# Why the scalar effective-index method bounds the mode index from above

## Model and claim

A polymer ridge with trapezoidal cross-section lies on oxide. Light travels along $z$, $x$ runs across the ridge and $y$ points upward from the oxide surface at $y=0$. The index profile $n(x,y)$ is real and does not depend on $z$:

- oxide, index $n_o$, fills $y<0$;
- polymer, index $n_p>n_o$, fills $0<y<d(x)$;
- the upper cladding, index $n_a<n_o$, fills the rest.

The local thickness $d(x)$ equals $h$ for $|x|<w_t/2$, falls linearly to zero at $|x|=w_b/2$, and stays zero outside. Here $w_t$ is the top width and $w_b$ the base width.

With $k=2\pi/\lambda$, a scalar mode $\psi(x,y)e^{ikn_{\rm eff}z}$ satisfies

$$\psi_{xx}+\psi_{yy}+k^2n^2\psi=k^2n_{\rm eff}^2\,\psi .\tag{1}$$

Subscripts $x$ and $y$ denote derivatives. The field and its normal derivative are continuous at each interface. The mode is guided if it is square integrable and $n_{\rm eff}>n_o$. Below, $\psi$ is the real fundamental guided mode, and such a mode is taken to exist.

The effective-index method replaces (1) by two one-dimensional problems.

**Vertical problem.** Hold $x$ fixed and consider the operator

$$B(x)=\partial_y^2+k^2n^2(x,y)\tag{2}$$

acting on functions of $y$. Define $k^2N(x)^2$ as the top of its whole spectrum, guided states and continuum together. The continuum ends at $k^2n_o^2$, because waves in the oxide can have arbitrarily small vertical wavenumber. Hence $N(x)$ is the fundamental slab index if the column guides, and $N(x)=n_o$ if it does not.

**Lateral problem.** Use $N(x)^2$ as a profile in

$$\Lambda=\partial_x^2+k^2N(x)^2 ,\tag{3}$$

and let $k^2n_L^2$ be the top of the spectrum of $\Lambda$.

The claim is

$$\boxed{\,n_{\rm eff}\le n_L\,}\tag{4}$$

Since $N=n_o$ outside the ridge, the continuum of $\Lambda$ ends at $k^2n_o^2$. With $n_{\rm eff}>n_o$, the claim places $n_L$ above this continuum, so $n_L$ is then the index of a guided lateral mode.

## Derivation 1: an energy balance

This route splits the exact mode into a lateral amplitude and a vertical shape, and then accounts for each term in the mode's quadratic form.

### Step 1. Turn the mode equation into a balance

Normalise the mode by $\iint\psi^2\,dx\,dy=1$. Multiply (1) by $\psi$, integrate over the plane and integrate the derivative terms by parts. The boundary terms vanish for a guided mode, which leaves

$$k^2n_{\rm eff}^2=\iint\left(k^2n^2\psi^2-\psi_x^2-\psi_y^2\right)dx\,dy .\tag{5}$$

### Step 2. Separate amplitude and shape

The fundamental mode of (1) has no zeros, so the amplitude

$$f(x)=\left(\int\psi^2\,dy\right)^{1/2}\tag{6}$$

is positive at every $x$. Write $\psi(x,y)=f(x)\chi(x,y)$. Then

$$\int\chi^2\,dy=1,\qquad \int\chi\chi_x\,dy=0,\qquad \int f^2\,dx=1 .$$

The second relation is half the $x$-derivative of the first. The shape $\chi$ may change with $x$ in any way, so this factorisation is not an approximation.

### Step 3. Account for the lateral derivative

From $\psi_x=f'\chi+f\chi_x$,

$$\int\psi_x^2\,dy=f'^2\int\chi^2dy+2ff'\int\chi\chi_x\,dy+f^2\int\chi_x^2\,dy .$$

The middle term vanishes, so

$$\int\psi_x^2\,dy=f'^2+f^2T,\qquad T(x)=\int\chi_x^2\,dy\ge0 .\tag{7}$$

The term $T$ is the cost of reshaping the vertical profile as $x$ changes.

### Step 4. Account for the vertical problem

By the variational theorem for self-adjoint operators, no normalised function of $y$ gives the quadratic form of $B(x)$ a value above the top of its spectrum. Applied to $\chi$, this says

$$\int\left(k^2n^2\chi^2-\chi_y^2\right)dy=k^2\left[N(x)^2-D(x)\right],\qquad D(x)\ge0 .\tag{8}$$

The deficit $D$ is zero if $\chi$ is the local slab mode.

The continuum matters here. In a column that does not guide, take the trial function $\sin(\pi y/W)$ on $-W<y<0$ and zero elsewhere. It lies in the oxide, and its quadratic form divided by $k^2$ and by its squared norm is $n_o^2-(\pi/kW)^2$. This approaches $n_o^2$ as $W$ grows. Assigning $N=n_a$ to such a column would therefore invalidate $D\ge0$.

### Step 5. Combine and bound

Put (7) and (8) into (5):

$$k^2n_{\rm eff}^2=\int\left(k^2N^2f^2-f'^2\right)dx-\int f^2\left(T+k^2D\right)dx .\tag{9}$$

The first integral is the quadratic form of $\Lambda$ for the normalised function $f$. The variational theorem bounds it by $k^2n_L^2$. The second integral is nonnegative. Hence $n_{\rm eff}^2\le n_L^2$, which is (4).

Equation (9) also identifies the sources of the overestimate: reshaping of the vertical profile, departure of that profile from the local slab mode, and departure of $f$ from the fundamental lateral mode.

## Derivation 2: comparison of two diffusion flows

This route does not use the balance (5) or the factorisation $\psi=f\chi$. It lets the mode grow under an auxiliary diffusion equation and compares its growth with that of the lateral problem.

### Step 1. Introduce the flow

Let $A=\partial_x^2$ and $L=A+B$, where $B$ acts in each column as $B(x)$. For an auxiliary parameter $t>0$ with the dimension of length squared, consider

$$\frac{\partial u}{\partial t}=Lu,\qquad u(t)=e^{tL}u(0).$$

The parameter $t$ is not the propagation distance. If the flow starts from the guided mode, (1) gives

$$e^{tL}\psi=e^{tk^2n_{\rm eff}^2}\psi .\tag{10}$$

For any square-integrable $u(x,y)$ define the column norm

$$\|u\|_y(x)=\left(\int|u(x,y)|^2\,dy\right)^{1/2}.$$

For the mode, write $\|\psi\|_y=f$.

### Step 2. Bound a vertical step

During a step $s>0$ with $B$ alone, the columns do not interact. The spectral theorem says that the norm of $e^{sB(x)}$ is the exponential of $s$ times the top of the spectrum of $B(x)$. Therefore

$$\|e^{sB}u\|_y(x)\le e^{sk^2N(x)^2}\,\|u\|_y(x).\tag{11}$$

The continuum belongs in $N$ for the same reason as before: components near the top of the continuum grow at rates arbitrarily close to $k^2n_o^2$.

### Step 3. Bound a lateral step

During a step with $A$ alone, the field diffuses in $x$:

$$(e^{sA}u)(x,y)=\int G_s(x-x')\,u(x',y)\,dx',\qquad G_s(x)=\frac{e^{-x^2/4s}}{\sqrt{4\pi s}} .$$

The kernel is positive. Regard $u(x',\cdot)$ as a vector for each $x'$. The norm of a weighted sum of vectors is at most the weighted sum of their norms, so

$$\|e^{sA}u\|_y(x)\le\int G_s(x-x')\,\|u\|_y(x')\,dx'=\left(e^{sA}\|u\|_y\right)(x).\tag{12}$$

On the right, $A$ acts on a function of $x$ alone.

### Step 4. Alternate the steps

Take $s=t/m$ with a positive integer $m$. Diffusion and multiplication by $e^{sk^2N^2}$ both preserve an inequality between nonnegative functions. Applying (11) and (12) in turn, $m$ times, gives

$$\left\|\left(e^{sA}e^{sB}\right)^m\psi\right\|_y\le\left(e^{sA}e^{sk^2N^2}\right)^m f .\tag{13}$$

Now let $m\to\infty$. The Trotter product formula turns the alternating steps on the left into $e^{tL}$ and those on the right into $e^{t\Lambda}$. Its conditions are met: $-A$ and $-B$ are self-adjoint and bounded below, and their sum is self-adjoint on their common domain, since $n^2$ is bounded. The same holds for the lateral pair, since $N^2$ is bounded.

Convergence is in the mean-square sense. Column norms converge too, because the difference of two norms is at most the norm of the difference. The inequality survives the limit for almost every $x$. With (10),

$$e^{tk^2n_{\rm eff}^2}f(x)\le\left(e^{t\Lambda}f\right)(x).\tag{14}$$

### Step 5. Compare the growth rates

Both sides of (14) are nonnegative. Take their mean-square norms over $x$. By the spectral theorem, $e^{t\Lambda}$ has norm $e^{tk^2n_L^2}$, so

$$e^{tk^2n_{\rm eff}^2}\|f\|\le e^{tk^2n_L^2}\|f\| .$$

Divide by $\|f\|>0$, take the logarithm and divide by $tk^2>0$. The result is $n_{\rm eff}^2\le n_L^2$, again (4).

## What each route assumes

Both routes share these premises:

- The scalar equation (1) holds, with continuous field and normal derivative.
- The index is real and bounded, so the operators are self-adjoint.
- $N(x)^2$ is the top of the full vertical spectrum, and $n_L^2$ is found from the lateral problem without numerical error.
- A guided mode exists.

Neither route assumes vertical sidewalls, slow variation in $x$, or weak index contrast. Neither makes a statement about the vector Maxwell modes.

| | Energy balance | Diffusion flows |
|---|---|---|
| Main tool | Variational theorem, used vertically and laterally | Spectral theorem and Trotter product formula |
| Property of the mode | Fundamental mode without zeros, so $f>0$ | Square integrability; its sign is not used |
| Property of lateral coupling | Split of $\psi_x$ into amplitude and shape | Positive diffusion kernel |
| Additional result | The overestimate, term by term, in (9) | The pointwise comparison (14) |

## A closed-form check

A tilted parabolic profile tests the inequality without either derivation. Let $p,q>0$, let $g$ be a real tilt, put $\eta=y+gx$, and choose

$$k^2n^2=C-(px+qg\eta)^2-q^2\eta^2 .$$

This mathematical test profile is unbounded, so its three problems are solved directly. Differentiation shows that $\psi=e^{-px^2/2-q\eta^2/2}$ satisfies (1) with

$$k^2n_{\rm eff}^2=C-p-q(1+g^2).$$

At fixed $x$, completing the square in $\eta$ gives a vertical oscillator with

$$k^2N(x)^2=C-q\sqrt{1+g^2}-\frac{p^2x^2}{1+g^2}.$$

The lateral problem is another oscillator, and its top level is

$$k^2n_L^2=C-\frac{p+q(1+g^2)}{\sqrt{1+g^2}} .$$

The method thus divides the confinement loss $C-k^2n_{\rm eff}^2$ by $\sqrt{1+g^2}\ge1$. The bound holds, with equality at $g=0$, where the profile separates. The reshaping term in (7) is $T=qg^2/2$: the tilt shifts the vertical shape along $y$ as $x$ changes.

## Numbers for a model ridge

Take $\lambda=$ 1550 nm, $h=$ 1600 nm, $w_t=$ 2000 nm and $w_b=$ 2800 nm. The assumed indices are $n_p=$ 1.57, $n_o=$ 1.444 and $n_a=$ 1.0; the results belong to this model.

### Vertical indices

For a guiding column, set

$$\kappa=k\sqrt{n_p^2-N^2},\quad \gamma_o=k\sqrt{N^2-n_o^2},\quad \gamma_a=k\sqrt{N^2-n_a^2}.$$

Matching the field and its derivative gives

$$\kappa d=\arctan\frac{\gamma_o}{\kappa}+\arctan\frac{\gamma_a}{\kappa}.\tag{15}$$

As $N$ rises, $\kappa$ falls and both arctangents rise. Hence $d$ increases with $N$, and a thicker column has a larger $N$. Setting $N=n_o$ gives the cutoff thickness

$$d_c=\frac{1}{k\sqrt{n_p^2-n_o^2}}\arctan\sqrt{\frac{n_o^2-n_a^2}{n_p^2-n_o^2}} ,$$

here 415 nm. Near the foot of each sidewall, where $d\le d_c$, the correct value is $N=n_o$. The full height gives $N_h=$ 1.5311, and half the height gives $N_{h/2}=$ 1.4811.

### Two staircases around the lateral profile

Replace $N(x)$ by $N_h$ for $|x|<a$, by $N_{h/2}$ for $a<|x|<b$, and by $n_o$ beyond. Let $r=(w_b-w_t)/2$ be the horizontal run of one sidewall.

- With $a=w_t/2+r/2$ and $b=w_b/2-rd_c/h$, the staircase is nowhere below $N(x)$.
- With $a=w_t/2$ and $b=w_t/2+r/2$, it is nowhere above $N(x)$.

Raising a profile cannot lower the maximum of its quadratic form, so the two staircase indices enclose $n_L$. For a staircase index $\nu$ between $N_{h/2}$ and $N_h$, define

$$\kappa_1=k\sqrt{N_h^2-\nu^2},\quad \gamma_2=k\sqrt{\nu^2-N_{h/2}^2},\quad \gamma_3=k\sqrt{\nu^2-n_o^2},$$

and $\tau=\tanh[\gamma_2(b-a)]$. Matching the even, nodeless mode at $a$ and $b$ gives

$$\kappa_1a=\arctan\left[\frac{\gamma_2}{\kappa_1}\,\frac{\gamma_3+\gamma_2\tau}{\gamma_2+\gamma_3\tau}\right].$$

The solutions are 1.5112 for the lower staircase and 1.5148 for the upper one.

The replacement of $N(x)$ by two staircases is plotted across the right sidewall of the model ridge, with $\lambda=$ 1550 nm, $h=$ 1600 nm, $w_t=$ 2000 nm, $w_b=$ 2800 nm and the assumed indices held fixed. The upper staircase never lies below $N(x)$, and the lower one never lies above it. The profile reaches $n_o$ at $x=$ 1296 nm, before the sidewall ends at $w_b/2$, because the columns beyond that point are too thin to guide.

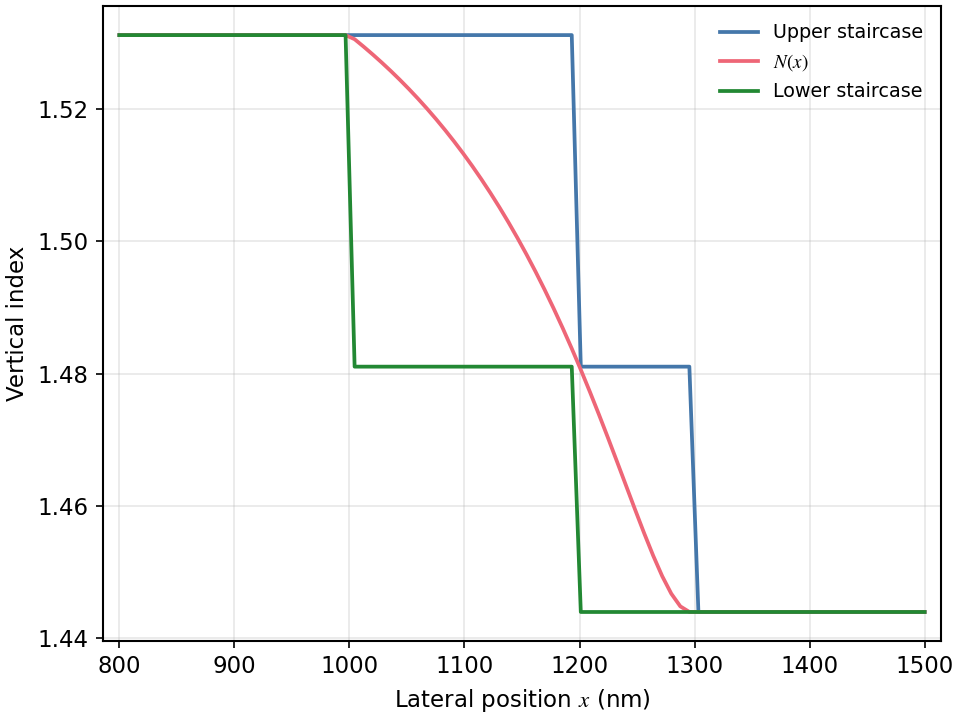

### A lower bound on the exact index

The quadratic form in (5) of a trial field, divided by $k^2$ and by the squared norm of the field, bounds $n_{\rm eff}^2$ from below. Use $\cos(\pi x/w_b)\,Y(y)$ for $|x|<w_b/2$ and zero outside, where $Y$ is the slab mode at height $h$. Relative to that slab, the ridge has upper cladding instead of polymer at $d(x)<y<h$. Therefore

$$n_{\rm trial}^2=N_h^2-\left(\frac{\pi}{kw_b}\right)^2-(n_p^2-n_a^2)P,$$

$$P=\frac{4}{w_b}\int_{w_t/2}^{w_b/2}\cos^2\frac{\pi x}{w_b}\;\frac{\int_{d(x)}^{h}Y^2dy}{\int Y^2dy}\,dx .$$

This gives $n_{\rm trial}=$ 1.5031. The value exceeds $n_o$, the end of the continuum, so the model ridge has a guided mode. Together with (4),

$$n_{\rm trial}\le n_{\rm eff}\le n_L\le n_{\rm upper\ staircase}.$$

The exact scalar index therefore lies between 1.5031 and 1.5148, and the effective-index method overestimates it by at most 0.012.

The bound also yields a design rule within the model. If $h\le d_c$, every column has $N=n_o$, so $n_L=n_o$. A guided mode would need $n_{\rm eff}>n_o$, which contradicts (4). A ridge no taller than $d_c$ therefore has no scalar guided mode, whatever its width.